LINEWIDTH OF A LASER OR MASER ABOVE THRESHOLD: A CHAIN OF PROBLEMS

The chain derives the full width at half maximum (FWHM) Δν of a single-mode oscillator:

Δν = [π hν (Δν_c)² / P] · (n_sp + n_th) · (1 + α²) · [γ/(γ + πΔν_c)]²

Symbols and conventions

- ν is the oscillation frequency and ω = 2πν.
- Δν_c is the FWHM of the cold cavity in Hz. The mode energy decays at the rate κ = 2πΔν_c, the amplitude at κ/2 = πΔν_c.
- γ is the decay rate of the atomic dipole in 1/s, often written γ_⊥. It is the half width of the gain line in angular frequency.
- N₂ and N₁ are the saturated populations of the upper and lower level, M = N₂ − N₁ > 0 and N_t = N₁ + N₂.
- n_sp = N₂/(N₂ − N₁), and n_th is the thermal photon number of the reservoir that takes up the cavity loss.
- n is the photon number of the coherent field, and P = hνκn is the total power this field loses, through the output port and inside the cavity together.

Model

The medium consists of many identical two-level atoms with equal coupling g to one mode. In a frame rotating as exp(−iωt), the mode amplitude a and the collective dipole p obey

a′ = −K a + g p + F_a,  K = κ/2 + i(ω_c − ω)
p′ = −G p + g M a + F_p,  G = γ + i(ω₀ − ω)

The prime is a time derivative, ω_c the cavity frequency and ω₀ the atomic frequency. The phase of p is chosen so that g is real. F_a and F_p are independent, Gaussian, white and isotropic in the complex plane:

⟨F*(t)F(t′)⟩ = S δ(t − t′),  ⟨F(t)F(t′)⟩ = 0

The real and imaginary parts of F therefore each have strength S/2. Averages of products stand for symmetrised quantum averages. The steady state is taken to be stable, with small fluctuations of intensity and inversion.

PROBLEM 1. From phase diffusion to a linewidth

The field has constant modulus, and its phase change over a time τ is Gaussian with mean zero and variance Dτ. Find the spectrum and its FWHM.

Solution

For a Gaussian variable x of mean zero and variance s, ⟨exp(ix)⟩ = exp(−s/2). The field correlation is therefore

⟨a*(t)a(t + τ)⟩ = n exp(−D|τ|/2)

Its Fourier transform, at an angular frequency offset Ω from the carrier, is

n ∫ exp(−D|τ|/2) cos(Ωτ) dτ = n D/(Ω² + D²/4)

with the integral over all τ. This is a Lorentzian. It falls to half its peak at Ω = ±D/2, so its full width is D in angular frequency and

Δν = D/(2π)

The remaining task is to find D.

PROBLEM 2. How strong is the noise?

Find the strengths S_a and S_p from two requirements. Without atoms, the mode must settle to its thermal state. Without a field, the dipoles must keep the fluctuation of N_t independent atoms at fixed populations.

Solution

Take any amplitude x that obeys x′ = −Γx + F with real Γ. Noise received a time t ago has decayed by exp(−Γt), so

⟨|x|²⟩ = S ∫₀^∞ exp(−2Γt) dt = S/(2Γ)

An imaginary part of the decay coefficient rotates x and leaves this variance unchanged.

For the mode, Γ = κ/2. The symmetrised thermal average is ⟨a†a + aa†⟩/2 = n_th + 1/2, hence

S_a = κ(n_th + 1/2)

For the dipoles, Γ = γ. An atom in the upper level contributes 1 to σ₊σ₋ and 0 to σ₋σ₊, and an atom in the lower level does the reverse. The symmetrised average is thus 1/2 per atom. Cross terms between independent atoms vanish, so the sum is N_t/2 and

S_p = γN_t

These strengths are kept when the oscillator runs, with N₁ and N₂ at their saturated steady values.

PROBLEM 3. The Schawlow-Townes width with thermal photons

Let cavity and atoms be in resonance, ω = ω_c = ω₀, and let the dipole be fast, γ ≫ κ/2. Find the linewidth.

Solution

A fast dipole follows the field, so p′ can be dropped beside γp:

p = (gMa + F_p)/γ

Inserting this into the field equation gives

a′ = (g²M/γ − κ/2) a + F,  F = F_a + (g/γ)F_p

Steady oscillation requires gain to equal loss, g²M/γ = κ/2. The total noise strength is then

S = S_a + (g²/γ²)S_p
 = κ(n_th + 1/2) + (κ/2)N_t/M

Since 1/2 + N_t/(2M) = N₂/(N₂ − N₁) = n_sp, this becomes

S = κ(n_sp + n_th)

The half quanta from loss and gain are thus already contained in n_sp, and the thermal photons add to it with weight one.

Now write a = √n exp(iφ). The gain is real, so its fluctuations change the modulus and leave the phase alone. The phase obeys

φ′ = Im[F exp(−iφ)]/√n

The isotropic noise puts half its strength into this component, which gives

D = S/(2n) = κ(n_sp + n_th)/(2n)

With n = P/(hνκ), κ = 2πΔν_c and the result of Problem 1,

Δν = D/(2π) = hνκ²(n_sp + n_th)/(4πP)
 = π hν (Δν_c)² (n_sp + n_th)/P

At fixed Δν_c, n_sp and n_th the width falls as 1/P, because the same noise turns a longer field vector through a smaller angle.

PROBLEM 4. Detuning, frequency pulling and α

Drop the conditions of Problem 3, so that ω_c and ω₀ may differ and γ may have any ratio to κ. Find the steady oscillation frequency and the ratio α that links changes of gain and of frequency.

Solution

Without noise, the steady state a₀, p₀ obeys K a₀ = g p₀ and G p₀ = gM a₀. Multiplying the two conditions gives

KG = g²M

The right side is real, so the imaginary part of KG vanishes:

(κ/2)(ω₀ − ω) + γ(ω_c − ω) = 0
ω = [γω_c + (κ/2)ω₀]/(γ + κ/2)

The oscillation lies between the two resonances, nearer to the narrower one. Define

α = (ω₀ − ω)/γ = (ω₀ − ω_c)/(γ + κ/2)

The condition on the imaginary part then also gives ω_c − ω = −ακ/2, so that

K = (κ/2)(1 − iα),  G = γ(1 + iα)
g²M = (κγ/2)(1 + α²)

To see what α means, let the dipole follow the field at a given inversion. It then contributes to a′ the term

(g²M/G) a = (g²M/γ)(1 − iα)/(1 + α²) · a

The real part of the coefficient is amplitude gain and the imaginary part is a frequency shift. When M changes, the two parts change in the ratio −α. Up to the sign convention this is Henry's linewidth enhancement factor, here produced by detuning from a two-level line.

PROBLEM 5. The Henry and bad-cavity factors together

Find D for arbitrary α and arbitrary κ/γ.

Solution

Step 1: logarithmic variables. Write a = a₀ exp(ξ), p = p₀ exp(η) and let the inversion be M(1 + m). The imaginary parts of ξ and η are the phases φ and ψ. The phases may grow without limit, while η − ξ and m stay small. To first order in these small quantities,

ξ′ = K(η − ξ) + f_a
η′ = G(ξ − η + m) + f_p

Here f_a = F_a/a and f_p = F_p/p. Isotropic white noise keeps its statistics when its phase is rotated, so the strengths are S_a/n and S_p/|p₀|².

Step 2: remove the inversion. Divide the first equation by K, the second by G, and add:

ξ′/K + η′/G = m + f_a/K + f_p/G

The unknown m is real. The imaginary part of the equation is therefore free of it, whatever equation the inversion obeys.

Step 3: keep what grows. The real parts of ξ and η and the difference ψ − φ are bounded in the stable steady state. After integration over a long time τ they add bounded terms, while φ itself diffuses. The growing part of φ follows

B φ′ = Im(f_a/K + f_p/G)
B = Re(1/K + 1/G) = (2/κ + 1/γ)/(1 + α²)

Step 4: add the noise. Half of each strength enters the imaginary part, so

B²D = (1/2)[S_a/(n|K|²) + S_p/(|p₀|²|G|²)]

From Problem 4, |p₀|² = |K|²n/g². The dipole term needs the combination

g²S_p/|G|² = [κγ(1 + α²)/(2M)] · γN_t/[γ²(1 + α²)]
 = κN_t/(2M)

This is the same amount as in Problem 3. The sum with S_a is again κ(n_sp + n_th), and with |K|² = κ²(1 + α²)/4,

B²D = κ(n_sp + n_th)/(2n|K|²)
 = 2(n_sp + n_th)/[nκ(1 + α²)]

Step 5: divide by B². Because 2/κ + 1/γ = (2/κ)(γ + κ/2)/γ,

D = [κ(n_sp + n_th)/(2n)] · (1 + α²) · [γ/(γ + κ/2)]²

With Δν = D/(2π), n = P/(hνκ) and κ/2 = πΔν_c this is the formula at the top of the page. It describes the narrow line set by the growing part of the phase, for D much smaller than the relaxation rates of the bounded variables.

The dipole stores phase along with the field, so noise must turn both, which gives the squared ratio. For γ → ∞ at fixed α the last factor tends to 1. For α = 0 as well, the result of Problem 3 returns.

PROBLEM 6. The hot, deep bad-cavity limit

Let γ ≪ πΔν_c, hν ≪ kT and n_sp ≪ n_th, where k is Boltzmann's constant and T the temperature of the loss reservoir. Simplify the linewidth at fixed α and P.

Solution

In this limit the last factor becomes [γ/(πΔν_c)]², which cancels the cavity width:

Δν → hν γ² (n_sp + n_th)(1 + α²)/(πP)

Planck's law gives n_th = 1/[exp(hν/kT) − 1] → kT/(hν). Hence

Δν → kT γ² (1 + α²)/(πP)

The photon energy has cancelled too. At fixed α, the width is set by the thermal energy, the dipole decay rate and the power.

The dipole decay rate γ is varied in the figure, which compares the full linewidth with this limit and with the fast-dipole result of Problem 3, at α = 0, P = 10⁻¹² W and T = 300 K, with assumed values ν = 1.4 GHz, Δν_c = 30 kHz and N₁/N₂ = 0.5. For small γ the full width grows as γ² along the bad-cavity limit, and for large γ it levels off towards the fast-dipole value. The two approximations cross near γ = πΔν_c, where the full width is about a quarter of either.

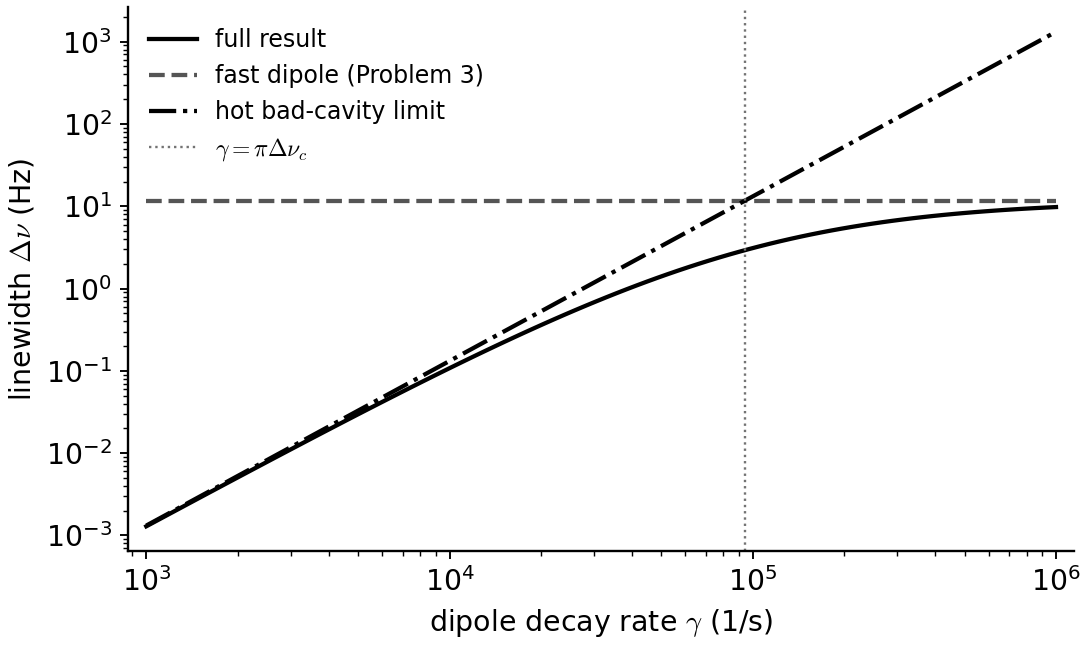

PROBLEM 7. A hydrogen maser at a picowatt

A model maser of the hydrogen type loses P = 10⁻¹² W from its mode, and its cavity is at T = 300 K. The following parameters are assumed:

- oscillation frequency ν = 1.4 GHz
- cold-cavity width Δν_c = 30 kHz
- dipole decay rate γ = 2 1/s
- population ratio N₁/N₂ = 0.5
- atomic frequency above the cavity frequency by 10 kHz

Find the linewidth and the part played by each factor. The numbers belong to this model.

Solution

Noise photons. The population ratio gives n_sp = 1/(1 − N₁/N₂) = 2. Planck's law gives n_th = 4460. Thermal photons thus supply 99.96 % of the sum n_sp + n_th.

Coherent photons. The energy decay rate is κ = 2πΔν_c = 1.88 × 10⁵ 1/s, so

n = P/(hνκ) = 5.72 × 10⁶

The ratio (n_sp + n_th)/n is 7.81 × 10⁻⁴, which agrees with the premise of small intensity fluctuations.

Detuning. With the angular detuning 2π(ν₀ − ν_c),

α = 2π(ν₀ − ν_c)/(γ + πΔν_c) = 0.667
1 + α² = 1.44

The oscillation lies αγ/(2π) = 0.212 Hz below the atomic frequency. The narrow atomic line holds the frequency against the much larger cavity offset.

Gain bandwidth. The amplitude decay rate of the cavity is πΔν_c = 9.42 × 10⁴ 1/s, far above γ. The last factor is

[γ/(γ + πΔν_c)]² = 4.50 × 10⁻¹⁰

Linewidth. Including the contributions one after another gives:

Contributions included | Δν in Hz
n_sp alone | 0.00525
n_sp + n_th | 11.7
and 1 + α² | 16.9
and gain bandwidth | 7.62 × 10⁻⁹

The last row is the answer: Δν = 7.62 × 10⁻⁹ Hz.

Check against Problem 6. The limiting formula kTγ²(1 + α²)/(πP) gives 7.62 × 10⁻⁹ Hz. It differs from the full result by 0.029 %.

Meaning for the phase. The diffusion constant is D = 2πΔν = 4.79 × 10⁻⁸ rad²/s. The growing part of the phase reaches a root-mean-square change of 1 rad after 1/D = 2.09 × 10⁷ s. D is also far below γ and κ, as the narrow-line result of Problem 5 requires.